Anisotropic type I extinction in a mosaic crystal

I want the secondary-extinction parameter g of a mosaic crystal whose blocks are misoriented by different amounts about different axes. I first find which part of a block's rotation changes its Bragg condition, then the distribution of that part, and then the power that the crystal diffracts.

1. Premises and conventions

A monochromatic neutron beam of wavelength λ undergoes nuclear scattering. Wave vectors have length 1/λ, and the reciprocal-lattice vector H of the reflection has length 1/d. The Bragg angle θ obeys 2d sin θ = λ, with 0 < θ < π/2. The unit cell has volume V and structure factor F, which is a length. Angles are in radians unless I say otherwise.

P1. The crystal consists of perfect blocks of linear size ℓ. Each is turned from the mean orientation by a rotation vector ω, that is, by the angle |ω| in the right-handed sense about the direction of ω. The rotations are independent from block to block and independent of a block's position, size and shape. Their probability density is

p(ω) = (2π)^(−3/2) (det Y)^(−1/2) exp(−½ ω·Y⁻¹·ω).   (1)

The covariance Y is a symmetric, positive definite tensor with components Yᵢⱼ = ⟨ωᵢωⱼ⟩.

P2. The rotations are small, and I keep the Bragg condition to first order in them. Section 2 gives the second-order term, which makes this premise quantitative.

P3. Each block contains many cells and scatters kinematically, which I take to require ℓ ≪ Λ = V/(λ|F|). Different blocks add in intensity. A single reflection is excited, and |F| is the same for H and −H.

P4. The rocking curve of one block is narrow compared with the spread of the blocks' Bragg settings. This is what I mean by type I.

P5. The specimen is a laterally unbounded plate of thickness h ≫ ℓ in symmetric transmission, so that the mean reflecting planes are perpendicular to its faces. Absorption and incoherent scattering remove power from either beam with the same linear coefficient μ.

2. The component of the rotation that matters

Let s₀ and s₁ be unit vectors along the incident and diffracted beams when the mean lattice is at the Bragg setting, so that H = (s₁ − s₀)/λ. I use the right-handed orthonormal frame (t, n, D), with n along H, t along s₀ + s₁, and D = t × n. In this frame

s₀ = t cos θ − n sin θ,   s₁ = t cos θ + n sin θ,

D = (s₀ × s₁)/sin 2θ.   (2)

Thus D is the unit normal to the scattering plane. I write the components of ω as ω_t, ω_n and ω_D.

The rotation carries the plane normal n into n′. Expanding the rotation to second order gives

n′ = n + ω × n + ½ ω × (ω × n).

The two products are

ω × n = ω_t D − ω_D t,

ω × (ω × n) = ω_t ω_n t − (ω_t² + ω_D²) n + ω_n ω_D D.

The incident beam meets the planes of the turned block at the glancing angle θ + ε, defined by sin(θ + ε) = −s₀·n′. Inserting the products, I get

sin(θ + ε) = sin θ + ω_D cos θ − ½ ω_t ω_n cos θ − ½ (ω_t² + ω_D²) sin θ.

To the same order the left side is sin θ + ε cos θ − ½ ε² sin θ. The first-order terms give ε = ω_D. When I use this in the ε² term, it cancels the term in ω_D² on the right, and I am left with

ε = ω_D − ½ ω_t ω_n − ½ ω_t² tan θ.   (3)

Under P2, therefore,

ε = D·ω.   (4)

The other two components drop out for geometric reasons. A rotation about n leaves H unchanged. A rotation about t moves the tip of H along D, and D is tangent to the Ewald sphere there because it is perpendicular to the radius, which lies along s₁.

The second-order part of (3) is at most ½(1 + tan θ)|ω|² in magnitude, and the mean of |ω|² is tr Y. With η the root-mean-square value of D·ω, I therefore read P2 as the condition

½ (1 + tan θ) tr Y ≪ η.   (5)

3. The distribution of that component

By (4), all blocks with the same D·ω reflect at the same crystal setting, whatever their ω_t and ω_n. The density that I need is the marginal of (1),

W(ε) = ∫ p(ω) δ(ε − D·ω) d³ω.

Since Y is positive definite, it has a symmetric, positive definite square root S, with S² = Y. I substitute ω = S·ξ. The Jacobian det S = (det Y)^(1/2) cancels the determinant in (1), and the exponent becomes −½|ξ|². Hence ξ has the isotropic density (2π)^(−3/2) exp(−½|ξ|²).

Because S is symmetric, D·ω = (S·D)·ξ. The vector S·D has the squared length

η² = D·S·S·D = D·Y·D.   (6)

The density of ξ is isotropic, so I may lay the first coordinate axis along S·D, which makes D·ω = ηξ₁. The integrals over ξ₂ and ξ₃ each give √(2π), and the delta function sets ξ₁ = ε/η and contributes a factor 1/η. The outcome is

W(ε) = exp(−ε²/(2η²))/(√(2π) η).   (7)

This is a normalised Gaussian whose variance is D·Y·D.

4. The coupling between the two beams

By P3, a block of volume v scatters into the direction s with the differential cross-section (|F|²/V²)|G(q)|². Here G(q) is the integral of exp(2πi q·r) over the block, and q = (s − s₀)/λ − H′ is the offset of the scattering vector from the block's own reciprocal-lattice vector H′.

I integrate this cross-section over the outgoing solid angle Ω and over the block's glancing angle. An element dΩ covers an area dΩ/λ² perpendicular to s₁. A turn dε about D shifts q by |H| dε along t, and the component of that shift along s₁ is |H| cos θ dε = (sin 2θ/λ) dε. The volume swept out is

d³q = (sin 2θ/λ³) dε dΩ.

Parseval's theorem gives ∫|G|² d³q = v. The cross-section integrated over angle is therefore Qv, where

Q = λ³|F|²/(V² sin 2θ).   (8)

The function G has a width of order 1/ℓ. With the shift of q per unit angle just found, the rocking curve of one block has a width of order λ/(ℓ sin 2θ), and P4 reads

λ/(ℓ sin 2θ) ≪ η.   (9)

Now I turn the whole crystal about D by the rocking angle Δ. A block then misses its Bragg angle by Δ + D·ω. The scattering probability per unit path, σ(Δ), is the cross-section per unit volume: Q times the convolution of W with the single-block curve normalised to unit area. Under (9) I replace the single-block curve by a delta function. The blocks that reflect are then those with D·ω = −Δ, and since W is even,

σ(Δ) = Q W(Δ).   (10)

I also need the probability of scattering back into the incident beam. A ray reflected by a block has the direction s = s₀ + λH′. I measure components along the mean plane normal of the turned crystal. To first order, s₀ has the component −sin(θ + Δ) and λH′ has the component 2 sin θ. Their sum is sin θ − Δ cos θ, so the ray leaves the mean planes at the glancing angle θ − Δ.

A second block, with rotation ω′, changes the sine of this angle by s₁·(ω′ × n) = −(D·ω′) cos θ. It sees the ray at the glancing angle θ − Δ − D·ω′ and reflects it if D·ω′ = −Δ. This is the same condition as before. Because |F| is the same for H and −H, the coefficient (10) governs the transfer in both directions.

5. Extinction and the parameter g

By P5 the plate normal is t, and both beams make the angle θ with it. At a given depth both have travelled the same path z, equal to the depth divided by cos θ, and the full path is T = h/cos θ. Since intensities add, the powers P₀ and P₁ of the incident and diffracted beams obey the balance equations

dP₀/dz = −(μ + σ)P₀ + σP₁,

dP₁/dz = −(μ + σ)P₁ + σP₀.

I normalise the incident power so that P₀(0) = 1, and P₁(0) = 0. Adding and subtracting the equations decouples them, with the solutions

P₀ + P₁ = exp(−μz),   P₀ − P₁ = exp(−(μ + 2σ)z).

The diffracted power at the exit face is half the difference,

P₁(T) = ½ exp(−μT) [1 − exp(−2σT)].   (11)

To first order in σ this is σT exp(−μT). Its integral over Δ is QT exp(−μT), the kinematic integrated reflection. I define the extinction factor y as the integral of (11) divided by this kinematic value. The attenuation cancels, leaving

y = (1/(2QT)) ∫ [1 − exp(−2QT W(Δ))] dΔ.   (12)

Here and below, integrals over Δ run over the whole real line. I expand the exponential. Since W is bounded and integrable, the series converges absolutely under the integral and I may integrate term by term:

y = Σ [(−2QT)^(m−1)/m!] ∫ W^m dΔ,   m = 1, 2, 3, …

The first two terms are 1 − QT ∫W² dΔ. The mosaic distribution thus enters the leading correction through one number, which I take as the definition of the extinction parameter:

g = ∫ W(Δ)² dΔ.

From (7), W² = exp(−Δ²/η²)/(2πη²), and the integral of the exponential is √π η. Hence g = 1/(2√π η), and with (6)

g(D) = 1/(2√π √(D·Y·D)).   (13)

This is the Thornley–Nelmes form. It holds under P1 to P4, with the conditions (5) and (9). The plate of P5 served to connect g with a diffracted power.

The same g fixes all the higher terms. In terms of g, equation (7) reads W = √2 g exp(−2πg²Δ²), and the Gaussian integral gives ∫W^m dΔ = (√2 g)^(m−1)/√m. With x = QTg(D), the extinction factor of the plate is

y(x) = Σ (−2√2 x)^(m−1)/(m! √m) = 1 − x + 4x²/(3√3) − …   (14)

To see how y varies with x, I substitute u = √(2π) gΔ in (12) and obtain

y(x) = (1/√π) ∫ exp(−u²) φ(2√2 x exp(−u²)) du,

where φ(w) = (1 − exp(−w))/w. The function φ(w) is the integral of exp(−wa) over a from 0 to 1, so it decreases strictly with w. Therefore y decreases strictly with x: a smaller angular spread about D gives stronger extinction.

6. Comparison with the form √(D·Z·D)

Suppose that, in place of integrating (1) over ω_t and ω_n, I set both to zero. Along the line ω = εD the density is proportional to exp(−½ ε² D·Y⁻¹·D). After normalisation this section is a Gaussian of variance 1/(D·Y⁻¹·D), and the integral of its square is

g_Z(D) = √(D·Z·D),   with Z = Y⁻¹/(4π).   (15)

This is the Coppens–Hamilton form. It describes the blocks whose rotation axis lies along D. By (4), blocks with non-zero ω_t and ω_n reflect as well, so the section is not the distribution that enters (10).

The ratio of (15) to (13) is

g_Z/g = √[(D·Y·D)(D·Y⁻¹·D)].

Since (S·D)·(S⁻¹·D) = D·D = 1, the Cauchy–Schwarz inequality shows that this ratio is at least 1. Equality holds if and only if S·D is parallel to S⁻¹·D, that is, if D is an eigenvector of Y. The two forms agree on the principal axes. In every other direction (15) gives too large a g and hence, by section 5, too small a y.

For an explicit case, let e₁, e₂, e₃ be the principal axes of Y, with eigenvalues η₁², η₂², η₃². I take n = e₃ and D = e₁ cos ψ + e₂ sin ψ, so that ψ is the azimuth about the scattering vector. Then

D·Y·D = η₁² cos²ψ + η₂² sin²ψ,

D·Y⁻¹·D = cos²ψ/η₁² + sin²ψ/η₂².   (16)

Multiplying these and using cos⁴ψ + sin⁴ψ = 1 − 2 sin²ψ cos²ψ, I find

(g_Z/g)² = 1 + ¼ (η₂/η₁ − η₁/η₂)² sin²2ψ.   (17)

The ratio is greatest at ψ = π/4, where it equals ½(η₁/η₂ + η₂/η₁).

No other choice of Z removes the disagreement. On the circle of directions D perpendicular to any given n, a suitable origin of ψ gives D·Y·D = A + B cos 2ψ. A general symmetric Z gives D·Z·D = A′ + B′ cos 2ψ + C′ sin 2ψ. For (13) to equal √(D·Z·D) at every ψ, the product of these two expressions must be the constant 1/(4π).

The fourth harmonic of that product is ½B(B′ cos 4ψ + C′ sin 4ψ). If B ≠ 0, it vanishes only for B′ = C′ = 0. The product is then A′(A + B cos 2ψ), which cannot be a non-zero constant. So the two forms can coincide over a whole azimuthal circle only if B = 0, when g does not depend on the azimuth.

7. What extinction determines about Y

For known Q and T, a value of y fixes g, because y(x) is strictly decreasing. Equation (13) then gives D·Y·D = 1/(4πg²), which is linear in the six components of Y. The azimuths of one reflection supply the three components in the plane perpendicular to its n.

If two tensors give the same g at all azimuths of a reflection, the quadratic form of their difference vanishes on the plane n·D = 0 and so contains the factor n·D. A non-zero quadratic form has at most two linear factors. Two reflections with non-parallel normals n₁ and n₂ therefore leave a multiple of (n₁·D)(n₂·D) undetermined, and three with pairwise non-parallel normals determine Y completely.

8. Numerical illustration: a model of KH₂PO₄ in a neutron beam

I take a model crystal to stand for KH₂PO₄. All its parameters are assumed, so the results belong to the model. I assume a cell volume V = 400 Å³ and a reflection with d = 2.5 Å and |F| = 40 fm. I also assume a block size ℓ = 10 μm and principal mosaic widths η₁ = 0.20 mrad, η₂ = 0.80 mrad and η₃ = 0.40 mrad.

The scattering vector lies along e₃, so (16) applies and η₃ drops out of g. The wavelength is λ = 1.5 Å. For each azimuth I take a plate of thickness h = 5 mm cut with its normal along t, so that P5 holds and T is the same throughout.

These inputs give θ = 17.5°, T = 5.24 mm and, from (8), Q = 0.0590 m⁻¹.

I check the premises against the smallest width, η₁. The length Λ is 66.7 μm, so ℓ/Λ = 0.15. The single-block width in (9) is 0.13 times η₁. Both ratios are below one sixth. The left side of (5) is 0.0028 times η₁, below one hundredth.

In the table, η comes from (6), g from (13) and g_Z from (15). The factors y and y_Z are the sum (14) at x = QTg and at x = QTg_Z. Both g and g_Z are in rad⁻¹.

| ψ | η (mrad) | g | y | g_Z | y_Z |
| 0 | 0.200 | 1410 | 0.679 | 1410 | 0.679 |
| π/8 | 0.358 | 789 | 0.796 | 1310 | 0.695 |
| π/4 | 0.583 | 484 | 0.866 | 1028 | 0.747 |
| 3π/8 | 0.743 | 380 | 0.893 | 630 | 0.831 |
| π/2 | 0.800 | 353 | 0.900 | 353 | 0.900 |

The two forms agree at ψ = 0 and ψ = π/2, where D is a principal axis. At ψ = π/4 the ratio g_Z/g is 2.125, as (17) requires. At that azimuth the model crystal loses 13.4 % of its kinematic integrated reflection to extinction. The form √(D·Z·D), matched on the principal axes, would put the loss at 25.3 % and would predict an integrated reflection that is 13.8 % too low.

Inserting (16) into (13) and (15) gives g and g_Z at every azimuth, and I plot both against ψ for η₁ = 0.20 mrad and η₂ = 0.80 mrad. The curves meet only on the principal axes: as D turns away from e₁, g at first falls much faster than g_Z, and it stays below g_Z until D reaches e₂. The vertical line marks ψ = π/4, where the ratio g_Z/g is greatest.

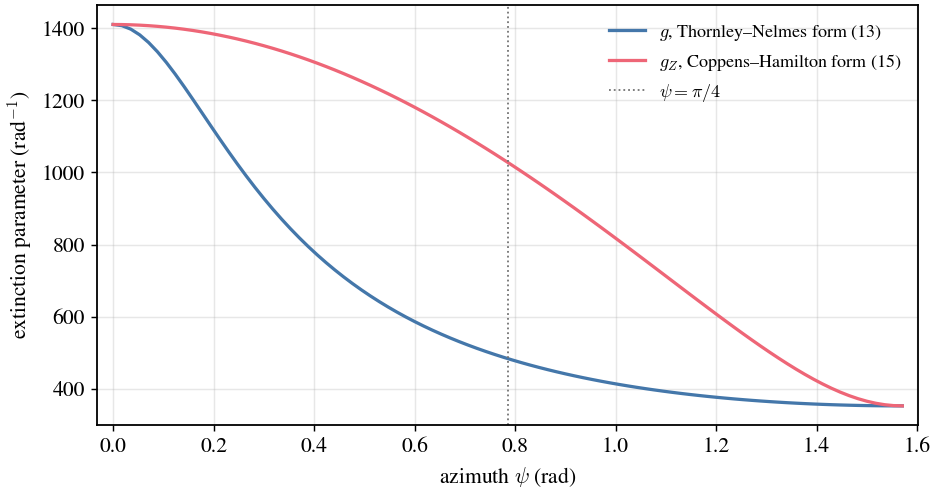

